# Gibbs–Konovalov equations: a liquid mixture inferred from its dew pressures

## Problem

A model liquid of the alcohol–water kind (component 1 the alcohol, component 2 the water) supplies vapour to a wafer dryer at $T$ = 343 K. The mole fractions of component 1 are $x$ in the liquid and $y$ in the vapour. The dew pressure $P(y)$ is the pressure at which vapour of composition $y$ coexists with liquid. The following readings are made for the exercise and describe no real mixture.

| Reading | $P_2^*$ | $P_-$ | $P_0$ | $P_+$ | $P_1^*$ |
|---|---|---|---|---|---|
| $y$ | 0 | 0.68 | 0.70 | 0.72 | 1 |
| $P$ / kPa | 31.05 | 69.80 | 70.42 | 70.91 | 71.90 |

The middle compositions are $y_0$ and $y_0\pm h$, with $h$ = 0.02. Each pressure has an independent error of standard deviation $\sigma$ = 0.02 kPa. Temperature and vapour compositions are taken as free of error.

**(a)** Derive the slopes of the coexistence curves of a binary mixture.

**(b)** From here on assume an ideal vapour, a liquid of zero molar volume, and the Margules excess Gibbs energy

$$G(x)\equiv\frac{g^E}{RT}=Ax(1-x)^2+Bx^2(1-x).$$

Find the composition $x_0$ of the liquid that coexists with vapour $y_0$.

**(c)** Infer $A$ and $B$.

**(d)** Locate the azeotrope and decide whether its pressure is a maximum or a minimum.

**(e)** Propagate the errors of the readings to first order.

**(f)** Correct the results for the finite step $h$.

## Solution

### (a) The coexistence slopes

The components do not react. Let $g$, $s$ and $v$ be the molar Gibbs energy, entropy and volume, with superscripts L and V for the phases. Subscripts $x$ and $y$ denote partial derivatives at fixed $T$ and $P$. Both phases contain both components and are stable, with $g^L_{xx}>0$ and $g^V_{yy}>0$.

In the liquid, $\mu_1=g^L+(1-x)g^L_x$ and $\mu_2=g^L-xg^L_x$. Their differentials are

$$d\mu_1=-[s^L+(1-x)s^L_x]\,dT+[v^L+(1-x)v^L_x]\,dP+(1-x)g^L_{xx}\,dx,$$

$$d\mu_2=-[s^L-xs^L_x]\,dT+[v^L-xv^L_x]\,dP-xg^L_{xx}\,dx.$$

Along coexistence the vapour has the same chemical potentials, so these differentials obey its Gibbs–Duhem relation, $y\,d\mu_1+(1-y)\,d\mu_2=-s^VdT+v^VdP$. Substitution, with $y(1-x)-(1-y)x=y-x$, gives

$$\Delta v\,dP-\Delta s\,dT=(y-x)\,g^L_{xx}\,dx,\tag{1}$$

$$\Delta v=v^V-v^L-(y-x)v^L_x,\qquad \Delta s=s^V-s^L-(y-x)s^L_x.$$

For non-zero $\Delta v$ and $\Delta s$, the Gibbs–Konovalov equations follow:

$$\left(\frac{dP}{dx}\right)_T=\frac{(y-x)\,g^L_{xx}}{\Delta v},\qquad \left(\frac{dT}{dx}\right)_P=-\frac{(y-x)\,g^L_{xx}}{\Delta s}.\tag{2}$$

Hence $P$ at fixed $T$, and $T$ at fixed $P$, are stationary where $x=y$ and nowhere else. Such a point is an azeotrope.

### (b) The liquid composition

Exchanging the roles of the phases in (1) gives, at fixed $T$,

$$[v^L-v^V-(x-y)v^V_y]\,dP=(x-y)\,g^V_{yy}\,dy.$$

The ideal vapour has $v^V=RT/P$, $v^V_y=0$ and $g^V_{yy}=RT/[y(1-y)]$. With $v^L=0$ this yields

$$\frac{d\ln P}{dy}=\frac{y-x}{y(1-y)},\tag{3}$$

while the first of equations (2) becomes

$$\frac{d\ln P}{dx}=(y-x)\,k,\qquad k\equiv\frac{g^L_{xx}}{RT}=\frac1{x(1-x)}+G'',\tag{4}$$

where $G''=A(6x-4)+B(2-6x)$.

Equation (3) contains neither $A$ nor $B$, so the slope of the dew curve gives the liquid composition directly. Estimating that slope by the chord,

$$m=\frac{\ln(P_+/P_-)}{2h},\qquad x_0=y_0-y_0(1-y_0)\,m,\tag{5}$$

we obtain $m$ = 0.3944 and $x_0$ = **0.6172**.

### (c) The Margules parameters

Under the premises of (b), equality of the chemical potentials reads

$$yP=x\gamma_1P_1^*,\qquad (1-y)P=(1-x)\gamma_2P_2^*.\tag{6}$$

At $(x_0,y_0,P_0)$ this gives $\ln\gamma_1$ = 0.1051 and $\ln\gamma_2$ = 0.5751. In the model, $\ln\gamma_1=G+(1-x)G'$ and $\ln\gamma_2=G-xG'$, that is,

$$\ln\gamma_1=(1-x)^2[A+2(B-A)x],\qquad \ln\gamma_2=x^2[B+2(A-B)(1-x)].\tag{7}$$

These equations are linear in $A$ and $B$. Their solution at $x_0$ is

$$A=a_1\ln\gamma_1+a_2\ln\gamma_2,\qquad B=b_1\ln\gamma_1+b_2\ln\gamma_2,\tag{8}$$

$$a_1=\frac{1-2x_0}{(1-x_0)^2},\quad a_2=\frac2{x_0},\quad b_1=\frac2{1-x_0},\quad b_2=\frac{2x_0-1}{x_0^2}.$$

Thus $A$ = **1.695** and $B$ = **0.903**. The function $k(x)$ is convex on $0<x<1$, and its minimum is 1.07. It is positive, so the inferred liquid meets the stability premise at every composition.

### (d) The azeotrope

Put $x=y=z$ and $r=\ln(P_1^*/P_2^*)$. Equations (6) give $\gamma_i=P_z/P_i^*$, where $P_z$ is the azeotropic pressure. Since $\ln\gamma_1-\ln\gamma_2=G'$,

$$r+G'(z)=r+A(1-z)(1-3z)+Bz(2-3z)=0.\tag{9}$$

One root of this quadratic exceeds 1. The other is

$$z=\frac{A+(A-B)-\sqrt{[A+(A-B)]^2-3(A-B)(A+r)}}{3(A-B)}.$$

From $G=z\ln\gamma_1+(1-z)\ln\gamma_2$ we get

$$\ln(P_z/P_2^*)=zr+G(z).\tag{10}$$

The values are $z$ = **0.877** and $P_z$ = **72.23 kPa**.

Equations (3) and (4) together give $dy/dx=y(1-y)k$, which holds at $z$ by continuity. Differentiating (4) there,

$$\left.\frac{d^2\ln P}{dx^2}\right|_z=k\left(\frac{dy}{dx}-1\right)=k(z)\,z(1-z)\,G''(z).$$

With $G''(z)$ = -0.807 this equals -0.737. It is negative, so the pressure has a **maximum**.

### (e) Propagation of errors

Let $\epsilon_0$, $\epsilon_1$ and $\epsilon_2$ be the relative errors of $P_0$, $P_1^*$ and $P_2^*$. Each has a standard deviation equal to $\sigma$ divided by its pressure. The readings $P_\pm$ enter through the error $\delta x$ of $x_0$, whose standard deviation is, by (5),

$$\sigma_x=\frac{y_0(1-y_0)}{2h}\,\sigma\sqrt{P_+^{-2}+P_-^{-2}}.\tag{11}$$

The four errors $\epsilon_1,\epsilon_2,\epsilon_0,\delta x$ come from different readings and are therefore independent.

Now vary (6) at fixed $y$, using $\partial_x\ln(x\gamma_1)=(1-x)k$ and $\partial_x\ln[(1-x)\gamma_2]=-xk$. Write $k_0=k(x_0)$. The changes $\delta A$ and $\delta B$ must alter $\ln\gamma_1$ and $\ln\gamma_2$ at fixed $x$ by

$$\epsilon_0-\epsilon_1-(1-x_0)k_0\,\delta x\qquad\text{and}\qquad\epsilon_0-\epsilon_2+x_0k_0\,\delta x.$$

Because (7) is linear in the parameters, (8) converts these changes into

$$\begin{aligned}\delta A&=a_1(\epsilon_0-\epsilon_1)+a_2(\epsilon_0-\epsilon_2)+\frac{k_0}{1-x_0}\,\delta x,\\ \delta B&=b_1(\epsilon_0-\epsilon_1)+b_2(\epsilon_0-\epsilon_2)-\frac{k_0}{x_0}\,\delta x.\end{aligned}\tag{12}$$

Varying (9) gives

$$\delta z=-\frac{\epsilon_1-\epsilon_2+(1-z)(1-3z)\,\delta A+z(2-3z)\,\delta B}{G''(z)}.\tag{13}$$

In the variation of (10), the coefficient of $\delta z$ vanishes by (9), leaving

$$\delta\ln P_z=z\epsilon_1+(1-z)\epsilon_2+z(1-z)^2\,\delta A+z^2(1-z)\,\delta B.\tag{14}$$

Inserting (12) into (13) and (14) gives the coefficient $c_j$ of each independent error in each result:

| Error | Standard deviation $\sigma_j$ | in $\delta A$ | in $\delta B$ | in $\delta z$ | in $\delta\ln P_z$ |
|---|---|---|---|---|---|
| $\epsilon_1$ | 0.00028 | 1.60 | -5.22 | 4.42 | 0.40 |
| $\epsilon_2$ | 0.00064 | -3.24 | -0.62 | -0.01 | 0.02 |
| $\epsilon_0$ | 0.00028 | 1.64 | 5.84 | -4.41 | 0.58 |
| $\delta x$ | 0.00211 | 5.72 | -3.55 | 1.01 | -0.26 |

Each variance is $\sum_j c_j^2\sigma_j^2$. Hence $\sigma_A$ = 0.012, $\sigma_B$ = 0.0078, $\sigma_z$ = 0.0028 and $\sigma_{P_z}$ = 0.042 kPa.

The error $\delta x$ supplies 97 % of the variance of $A$ and 92 % of that of $B$. It moves the two parameters in opposite directions, and their correlation coefficient $\sum_j c_j^Ac_j^B\sigma_j^2/(\sigma_A\sigma_B)$ is -0.93. Adding the four terms of (13) in quadrature, as if they were independent, would overstate $\sigma_z$ as 0.0062.

### (f) The finite step

By construction, the model of (c) has the tangent slope $m$ at $y_0$. Solving (6) and (7) for its dew pressures at $y_0\pm h$ gives a chord slope of 0.3983, which exceeds $m$ by $\Delta m$ = 0.0039.

We take the same excess to be present in the chord of the data. By (5), removing it raises $x_0$ by $y_0(1-y_0)\Delta m$ = 0.00081, which is less than $\sigma_x$. Applying this shift through the last row of the table gives the final values for the model mixture, each with one standard deviation:

| Quantity | Result |
|---|---|
| $A$ | **1.700 ± 0.012** |
| $B$ | **0.900 ± 0.008** |
| $z$ | **0.878 ± 0.003** |
| $P_z$ | **(72.22 ± 0.04) kPa** |

With the corrected $A$ and $B$, equations (6) and (7) give dew pressures of 69.799, 70.420 and 70.909 kPa at $y_0-h$, $y_0$ and $y_0+h$. Each lies within $\sigma$ of its reading.

Solving (6) and (7) with the corrected $A$ and $B$ at other compositions gives the bubble curve $P(x)$ and the dew curve $P(y)$, drawn for the alcohol-rich side at 343 K together with the four readings in that range. The horizontal line at $P_0$ joins the vapour $y_0$ to its liquid at the corrected $x_0$ = 0.618. The two curves touch at their common maximum, the azeotrope at $z$ = 0.878, which lies only 0.32 kPa above $P_1^*$ and in a range where no reading was taken.

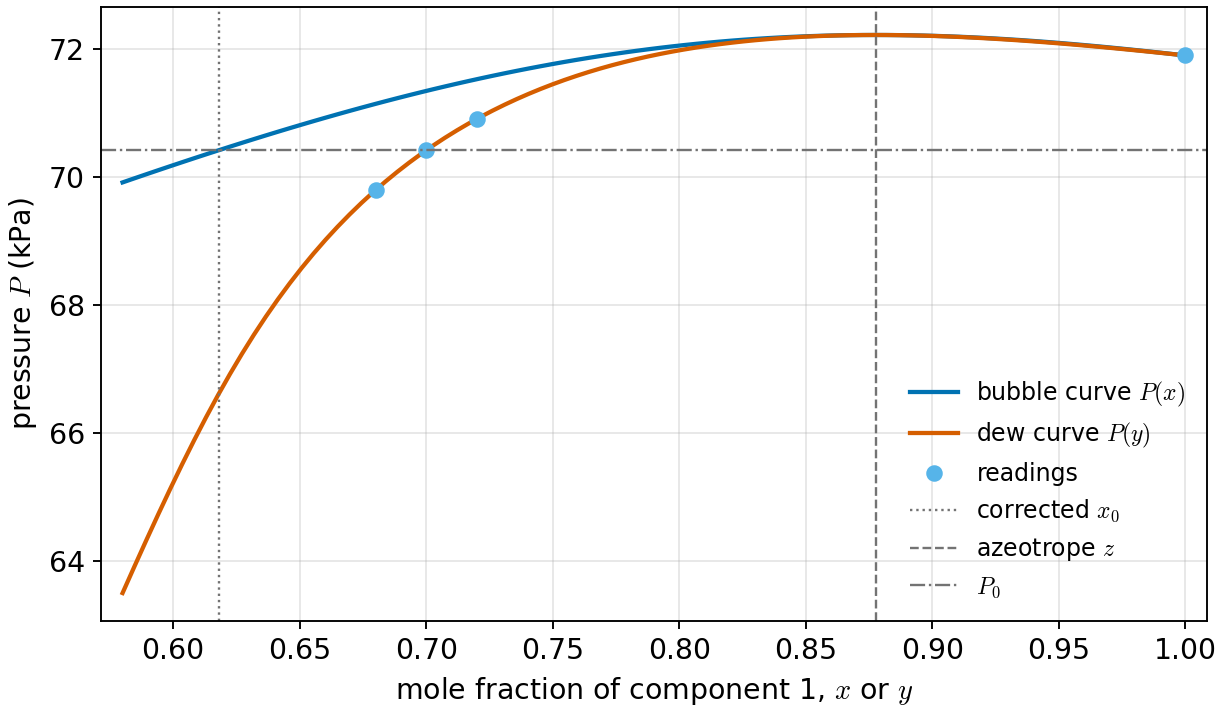

